# Phonon energy and coupling from the currents in a silicon wire at 77 K

## The data

I have a print-out for a silicon wire at 77 K. Its values are made for this exercise and rounded as calculated data are. Four planes, $k=0,\dots,3$, cut the wire between its contacts, and each of the three segments between them holds 40 slices. All values refer to one spin.

The electrons occupy two energy windows, an upper one U and a lower one L, each 30 meV wide. $I^U_k$ and $I^L_k$ are the magnitudes of the charge current in each window, counted positive for electrons moving towards larger $k$. $P_k$ is the energy-weighted electron current.

| plane $k$ | $I^U_k$ (nA) | $I^L_k$ (nA) | $P_k$ (pW) |
|---|---|---|---|
| 0 | 10.02 | 0.31 | 961 |
| 1 | 7.84 | 2.44 | 822 |
| 2 | 6.19 | 4.12 | 718 |
| 3 | 4.84 | 5.43 | 632 |

The electron numbers $\nu_U$ and $\nu_L$ are summed over the slices of a segment:

| segment | $1000\,\nu_U$ | $1000\,\nu_L$ |
|---|---|---|
| 0 to 1 | 5.834 | 1.43 |
| 1 to 2 | 4.585 | 3.42 |
| 2 to 3 | 3.603 | 4.99 |

The density of empty states per slice is $g_L=$ 2.00 eV$^{-1}$ in L and $g_U=$ 1.15 eV$^{-1}$ in U, flat over the energies that one phonon step reaches.

The standard errors are $\sigma_I=$ 0.02 nA for each window current, $\sigma_P=$ 2 pW for each $P_k$ and $\sigma_g=$ 0.02 eV$^{-1}$ for $g_L$. I take these errors as independent and Gaussian.

I want the phonon energy $\hbar\omega$ and the squared coupling $M$, which has the unit of energy squared. I also want to know whether the data respect current conservation.

## The model and its conventions

I use one orbital per slice, hopping between neighbouring slices, a steady state and one phonon energy. The phonons are in equilibrium with occupation $N=1/(e^{\hbar\omega/k_BT}-1)$. At slice $j$ the Green's functions define two non-negative spectra,

$$n_j(E)=-iG^<_{jj}(E),\qquad p_j(E)=iG^>_{jj}(E).$$

Then $n_j/2\pi$ is the density of occupied states and $p_j/2\pi$ that of empty ones. The local self-energies of the self-consistent Born approximation are

$$\Sigma^<_j(E)=M\left[N\,G^<_{jj}(E-\hbar\omega)+(N+1)\,G^<_{jj}(E+\hbar\omega)\right],$$

$$\Sigma^>_j(E)=M\left[N\,G^>_{jj}(E+\hbar\omega)+(N+1)\,G^>_{jj}(E-\hbar\omega)\right].$$

The Green's functions on the right are the ones that solve the equations with these self-energies. The retarded part satisfies $\Sigma^R-\Sigma^A=\Sigma^>-\Sigma^<$, and $G^{<,>}=G^R\Sigma^{<,>}G^A$ with the contact terms included. Hence $G^R-G^A=G^>-G^<$.

## Why the total current is the same at each plane

I start from $(E-H-\Sigma^R)G^<=\Sigma^<G^A$ and its partner $G^<(E-H-\Sigma^A)=G^R\Sigma^<$. Subtracting the second from the first gives

$$[H,G^<]=G^R\Sigma^<+G^<\Sigma^A-\Sigma^RG^<-\Sigma^<G^A.$$

At a slice without a contact the self-energy is local, so the diagonal element is

$$[H,G^<]_{jj}=\Sigma^<_j(G^R-G^A)_{jj}-(\Sigma^R-\Sigma^A)_jG^<_{jj}=\Sigma^<_jG^>_{jj}-\Sigma^>_jG^<_{jj}.$$

The real part of $\Sigma^R_j$ has dropped out. The particle current from $j$ to $j+1$ is

$$J_{j,j+1}=\frac1h\int dE\,\left(H_{j,j+1}G^<_{j+1,j}-G^<_{j,j+1}H_{j+1,j}\right),$$

and the commutator contains the difference of two such terms. Therefore

$$J_{j,j+1}-J_{j-1,j}=\frac1h\int dE\,\left[\Sigma^<_jG^>_{jj}-\Sigma^>_jG^<_{jj}\right].$$

Now I insert the self-energies. Since $G^<G^>=np$, the right-hand side has four terms. With the overlaps

$$X_j=\int n_j(E)\,p_j(E-\hbar\omega)\,dE,\qquad Z_j=\int n_j(E)\,p_j(E+\hbar\omega)\,dE,$$

taken as finite integrals over all energies, a shift of the integration variable gives

$$\int\Sigma^<_jG^>_{jj}\,dE=M\left[NZ_j+(N+1)X_j\right]=\int\Sigma^>_jG^<_{jj}\,dE.$$

The difference vanishes at each slice without a contact, so the energy-integrated current is equal at all four planes. The integrand itself need not vanish: phonons move current from one energy to another.

If the two self-energies carried different couplings $M_<$ and $M_>$, the same shift would leave a source of $(M_<-M_>)[NZ_j+(N+1)X_j]/h$ at each slice. I use this below to test the data.

## What the phonons do to the energy

With a factor $E$ under the integral, the shifts no longer cancel. An emission term contributes $(E-\hbar\omega)-E$ and an absorption term $(E+\hbar\omega)-E$, so

$$\frac1h\int E\left[\Sigma^<_jG^>_{jj}-\Sigma^>_jG^<_{jj}\right]dE=-\hbar\omega\,r_j,\qquad r_j=\frac Mh\left[(N+1)X_j-NZ_j\right].$$

Here $r_j$ is the net emission rate. The energy-weighted current falls by $\hbar\omega\,r_j$ at slice $j$.

In this data set both spectra vanish outside U and L. I assume that each window is narrower than $\hbar\omega$, which I check at the end. A phonon then links U with L and no two energies within one window, so $I^U$ falls by $er_j$ and $I^L$ rises by $er_j$.

The flat density gives $X_j=(2\pi\nu_{U,j})(2\pi g_L)$. For emission from an empty phonon bath, $N=0$, this makes

$$r_j=\frac{2\pi}{\hbar}M\,\nu_{U,j}\,g_L.$$

I fit with this form first and restore $N$ afterwards.

## Two straight lines

Let $Y_k$ be the sum of $\nu_Ug_L$ over the segments before plane $k$, with $Y_0=0$. The half-difference $s_k=(I^U_k-I^L_k)/2$ combines the loss in U with the gain in L. The model predicts

$$s_k=s_0-aY_k,\qquad P_k=P_0-bY_k,\qquad a=\frac{2\pi e}{\hbar}M,\qquad b=\frac{2\pi}{\hbar}M\,\hbar\omega.$$

The unknowns follow from the slopes:

$$M=\frac{\hbar a}{2\pi e},\qquad \hbar\omega=\frac{e\,b}{a}.$$

With $\bar Y$ the mean of the four $Y_k$ and $S=\sum_k(Y_k-\bar Y)^2$, least squares with free intercepts gives

$$a=-\frac1S\sum_k(Y_k-\bar Y)s_k,\qquad b=-\frac1S\sum_k(Y_k-\bar Y)P_k.$$

I obtain $a=$ 183 nA eV and $b=$ 1.170 × 10⁴ pW eV. Hence

$$M=\text{120}\ \text{meV}^2,\qquad \hbar\omega=\text{63.8}\ \text{meV}.$$

To see whether straight lines describe the data, I divide the squared residuals by their variances and sum them. Four points and two fitted constants leave two degrees of freedom, for which the probability of a larger sum is $e^{-\chi^2/2}$. It is 0.65 for $s_k$ and 0.48 for $P_k$. Neither is below one tenth, so I keep the model.

## How the data errors carry through

The two currents at a plane have independent errors, so $s_k$ has the standard error $\sigma_I/\sqrt2$. The slopes are linear in the readings and the squared weights sum to $1/S$. Their relative errors are

$$\rho_a=\frac{\sigma_I}{a\sqrt{2S}},\qquad \rho_b=\frac{\sigma_P}{b\sqrt S}.$$

An error in $g_L$ stretches all $Y_k$ by one factor. Both slopes shrink by that factor, so it cancels in $b/a$ but stays in $M$. To first order

$$\left(\frac{\sigma_M}{M}\right)^2=\rho_a^2+\left(\frac{\sigma_g}{g_L}\right)^2,\qquad \left(\frac{\sigma_{\hbar\omega}}{\hbar\omega}\right)^2=\rho_a^2+\rho_b^2.$$

| quantity | value | standard error |
|---|---|---|
| $M$ (meV$^2$) | 120.0 | 1.3 |
| $\hbar\omega$ (meV) | 63.8 | 0.6 |

The larger part of the error in $M$ comes from $g_L$, and the larger part of the error in $\hbar\omega$ comes from $P_k$. The two results share the slope $a$, which enters $M$ in the numerator and $\hbar\omega$ in the denominator. Their correlation coefficient is therefore negative:

$$-\frac{\rho_a^2}{(\sigma_M/M)(\sigma_{\hbar\omega}/\hbar\omega)}=\text{−0.14}.$$

The numbers $\nu_U$ are rounded too. If all three are off by half a unit in the last digit with the same sign, the last plane moves on either line by less than a tenth of that line's reading error. I leave this contribution out.

## Restoring the phonon occupation

The inferred energy gives $N=$ 6.7 × 10⁻⁵ at 77 K. From $dN/d(\hbar\omega)=-N(N+1)/k_BT$ its relative error is

$$\frac{\sigma_N}{N}=(N+1)\frac{\hbar\omega}{k_BT}\,\frac{\sigma_{\hbar\omega}}{\hbar\omega}=\text{0.086}.$$

The ratio of absorption to emission, summed over the three segments, is

$$\frac{N g_U\sum\nu_L}{(N+1)g_L\sum\nu_U}=\text{2.7 × 10⁻⁵}.$$

Emission dominates in this model wire. I then repeat both fits with $(N+1)\nu_Ug_L-N\nu_Lg_U$ in place of $\nu_Ug_L$. Both $M$ and $\hbar\omega$ move by less than a hundredth of their standard errors, so the table stands.

## Do the data conserve current?

I now allow $M_<\neq M_>$ and keep the emission terms. The total $I_k=I^U_k+I^L_k$ then changes along the wire with slope $c=(2\pi e/\hbar)(M_<-M_>)$ against $Y_k$. The loss in U measures $M_>$ and the gain in L measures $M_<$, so $a$ measures their mean. The relative mismatch is

$$\mu=\frac{M_<-M_>}{(M_<+M_>)/2}=\frac ca.$$

The total has the standard error $\sqrt2\,\sigma_I$, twice that of $s_k$. Sum and difference of two readings with equal, independent errors are uncorrelated, so

$$\sigma_\mu=\rho_a\sqrt{4+\mu^2}.$$

The data give $\mu=$ −0.0089 with a standard error of 0.0073. This is less than two standard errors from zero, so the print-out is compatible with equal couplings and a conserved current.

$Y_k$ runs along the horizontal axis of the figure, which shows the total $I_k$ and the half-difference $s_k$ at 77 K with their least-squares lines, for $g_L=$ 2.00 eV$^{-1}$. The half-difference falls along its line and changes sign between the last two planes, while the total stays nearly level.

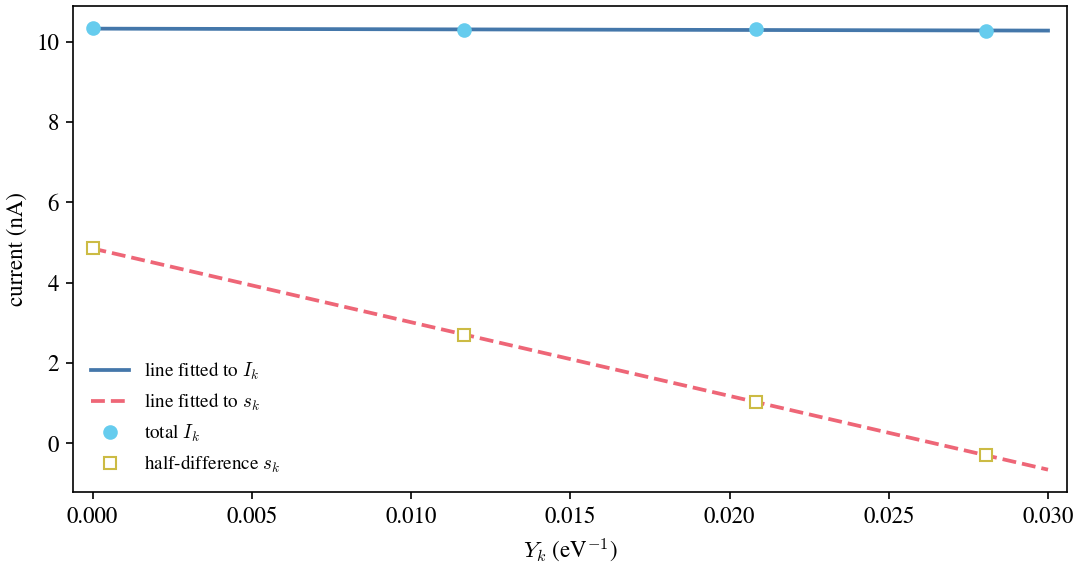

Conservation also makes $\hbar\omega$ independent of the zero of energy. Moving the zero by $E_0$ changes $P_k$ by $-E_0I_k/e$, which is the same at all planes when $I_k$ is, and the slope $b$ stays put.

## What I infer

The inferred $\hbar\omega$ exceeds the window width, as the assignment of phonon steps required. A compiled transverse-optical frequency of silicon, 517 cm$^{-1}$ at 300 K (Ioffe Institute), corresponds to 64.1 meV. The inferred energy differs from it by less than one standard error, so these data do not distinguish the two. The coupling strength is $\sqrt M=$ 11.0 meV with a standard error of 0.058 meV, because a square root halves the relative error.